**Question: How fast can a surface state in a band gap decay into the crystal?**

I am modelling a surface state on a contact metal, without spin-orbit splitting, and I want to know how deep it reaches before I add a passivating layer. The crystal fills a half-space, and its potential has a Fourier component V_G that couples the waves k and k − G. For k = G/2 + iq, I am told that the energy E obeys

(E − E₀ + ħ²q²/(2m))² + (ħ²Gq/(2m))² = |V_G|², with E₀ = ħ²G²/(8m),

and that q therefore cannot exceed 2m|V_G|/(ħ²G). Can this be derived in two independent ways, and what does each way assume?

**Answer**

Both statements follow from two routes. The first uses a determinant at complex k. The second uses a real, damped standing wave and no complex wavevector.

**Conventions**

The z axis is the surface normal and points into the crystal, and G > 0 lies along it. The wavevector parallel to the surface is zero, and m is the free-electron mass. Energies are counted from the mean potential in the crystal, where

U(z) = V_G exp(iGz) + V_G* exp(−iGz).

A state that decays inward has q > 0. "Gap" means the open interval between the two energies at k = G/2, which the equation at q = 0 puts at E₀ ± |V_G|. I abbreviate

X = ħ²q²/(2m) and B = ħ²Gq/(2m).

**Derivation 1: determinant at complex k**

Write the state inside the crystal as two waves:

ψ = a exp(ikz) + b exp(i(k − G)z).

Insert this into −(ħ²/2m)ψ″ + Uψ = Eψ. The potential turns the b wave into V_G b exp(ikz) and the a wave into V_G* a exp(i(k − G)z). It also creates waves at k + G and k − 2G, which the two-wave model drops. Comparing the coefficients of the two remaining waves gives

[ħ²k²/(2m) − E] a + V_G b = 0
V_G* a + [ħ²(k − G)²/(2m) − E] b = 0.

A nonzero pair (a, b) exists if and only if the determinant vanishes:

[ħ²k²/(2m) − E] [ħ²(k − G)²/(2m) − E] = |V_G|².

Now set k = G/2 + iq. The squares are

k² = G²/4 − q² + iGq
(k − G)² = G²/4 − q² − iGq.

The two brackets become E₀ − X − E + iB and E₀ − X − E − iB. Their product is (E₀ − X − E)² + B², so

(E − E₀ + X)² + B² = |V_G|².

This is the stated equation. For real E the first square cannot be negative, so B ≤ |V_G|, which means

q ≤ q_max = 2m|V_G|/(ħ²G).

Equality requires E = E₀ − X. At q = q_max, X equals |V_G|²/(4E₀), so the ceiling is reached at

E* = E₀ − |V_G|²/(4E₀).

This energy lies inside the gap if 0 < |V_G| < 4E₀.

**Derivation 2: a damped standing wave**

Shift the origin of z so that the potential reads U(z) = 2|V_G| cos(Gz), with |V_G| > 0. The surface then sits at some z = z_s, and the crystal fills z > z_s.

Take a solution that is exp(−qz) times a combination of exp(iGz/2) and exp(−iGz/2). Complex conjugation exchanges these two waves, and it also exchanges the two dropped waves, exp(−qz) exp(±3iGz/2). Since U and E are real, the real and imaginary parts of the solution each satisfy the truncated equation. At least one of them is nonzero, and up to a constant factor it has the form

ψ = exp(−qz) cos θ, with θ = Gz/2 + δ.

Differentiating twice gives

ψ″ = exp(−qz) [(q² − G²/4) cos θ + Gq sin θ],

so the kinetic term is

−(ħ²/2m)ψ″ = exp(−qz) [(E₀ − X) cos θ − B sin θ].

For the potential term, the product of cosines splits into a sum:

2|V_G| cos(Gz) cos θ = |V_G| cos(3Gz/2 + δ) + |V_G| cos(Gz/2 − δ).

The first part belongs to the dropped waves. In the second, Gz/2 − δ = θ − 2δ, so

|V_G| cos(θ − 2δ) = |V_G| cos 2δ cos θ + |V_G| sin 2δ sin θ.

The functions cos θ and sin θ are linearly independent, so their coefficients must balance separately:

cos θ: E − E₀ + X = |V_G| cos 2δ
sin θ: B = |V_G| sin 2δ.

Squaring and adding removes δ and gives the stated equation again. Conversely, any real E and q > 0 that satisfy it define a phase δ, and hence a solution.

The second balance also gives the bound directly:

q = q_max sin 2δ ≤ q_max.

The ceiling is reached at δ = π/4. There cos 2δ = 0, so E = E₀ − X, in agreement with the first route.

**The decay constant at a given energy**

Since B² = 4E₀X, the equation is a quadratic in X:

X² + 2(E + E₀)X + (E − E₀)² − |V_G|² = 0.

For E in the gap the constant term is negative, so the two roots have opposite signs. The positive one is

X = √(4E₀E + |V_G|²) − E − E₀, and q = √(2mX)/ħ.

**Numbers for a model contact metal**

Take an assumed layer spacing d = 0.24 nm with G = 2π/d, an assumed |V_G| = 2 eV, and a surface state at an assumed energy 1.5 eV below the gap centre E₀. The formulas then give:

• E₀ = 6.53 eV
• q_max = 2.01 nm⁻¹, so the shortest amplitude decay length 1/q_max is 0.499 nm
• E* lies 0.153 eV below the gap centre
• for the assumed state, q = 1.41 nm⁻¹ and 1/q = 0.711 nm, or 2.96 layer spacings
• its phase is δ = 67.7 degrees

The envelope of the density |ψ|² falls as exp(−2qz), so its decay length is half that of the amplitude: 0.355 nm for this state. These are results of the model with its assumed parameters.

The positive root X gives the decay constant q at every energy in the gap, plotted here against E₀ − E with d = 0.24 nm and |V_G| = 2 eV held fixed. The curve falls to zero at both gap edges and touches the ceiling q_max only at E*, slightly below the gap centre. The assumed state lies between E* and the lower edge, where q is already well below the ceiling.

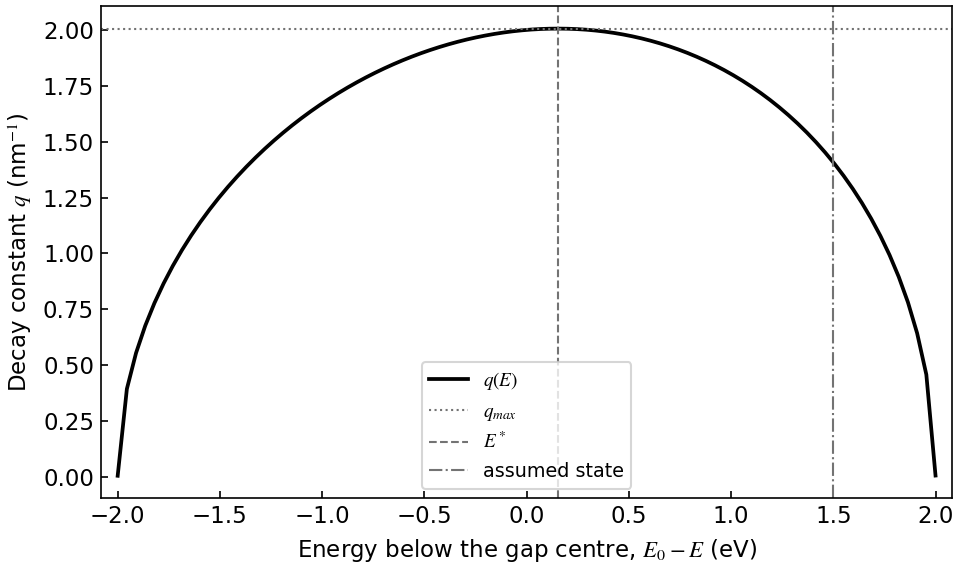

**What this means for a passivating layer**

The equation relates q to E, and the surface selects E. At z = z_s the crystal solution has the logarithmic derivative

ψ′/ψ = −q − (G/2) tan(Gz_s/2 + δ),

wherever the cosine is nonzero. This must match the value supplied by the region outside. Suppose an adsorbed layer changes that outside region but leaves U(z) unchanged for z > z_s. It can then shift δ, and with it E and q, or leave no gap energy at which the two sides match. It cannot lift q above q_max, because q_max contains only m, G and |V_G|.

**What each route assumes**

Both routes assume:

• one electron in a local, real, spin-independent potential that keeps its bulk form up to the surface plane
• one pair of Fourier components, ±G, along the normal
• two retained waves, with those at k + G and k − 2G dropped
• a real energy E and a wavevector of the form G/2 + iq

Derivation 1 also takes the Schrödinger equation to hold for waves with complex k, which is legitimate in a half-space because exp(−qz) stays bounded there. It needs no choice of origin: the phase of V_G cancels in the determinant. The reality of E enters only at the bound.

Derivation 2 uses the reality of U and E from the start, because they allow a real ψ. It also uses the freedom to shift the origin, which turns a single Fourier pair into a pure cosine. In return it yields the phase δ, which links the decay constant to the matching condition at the surface.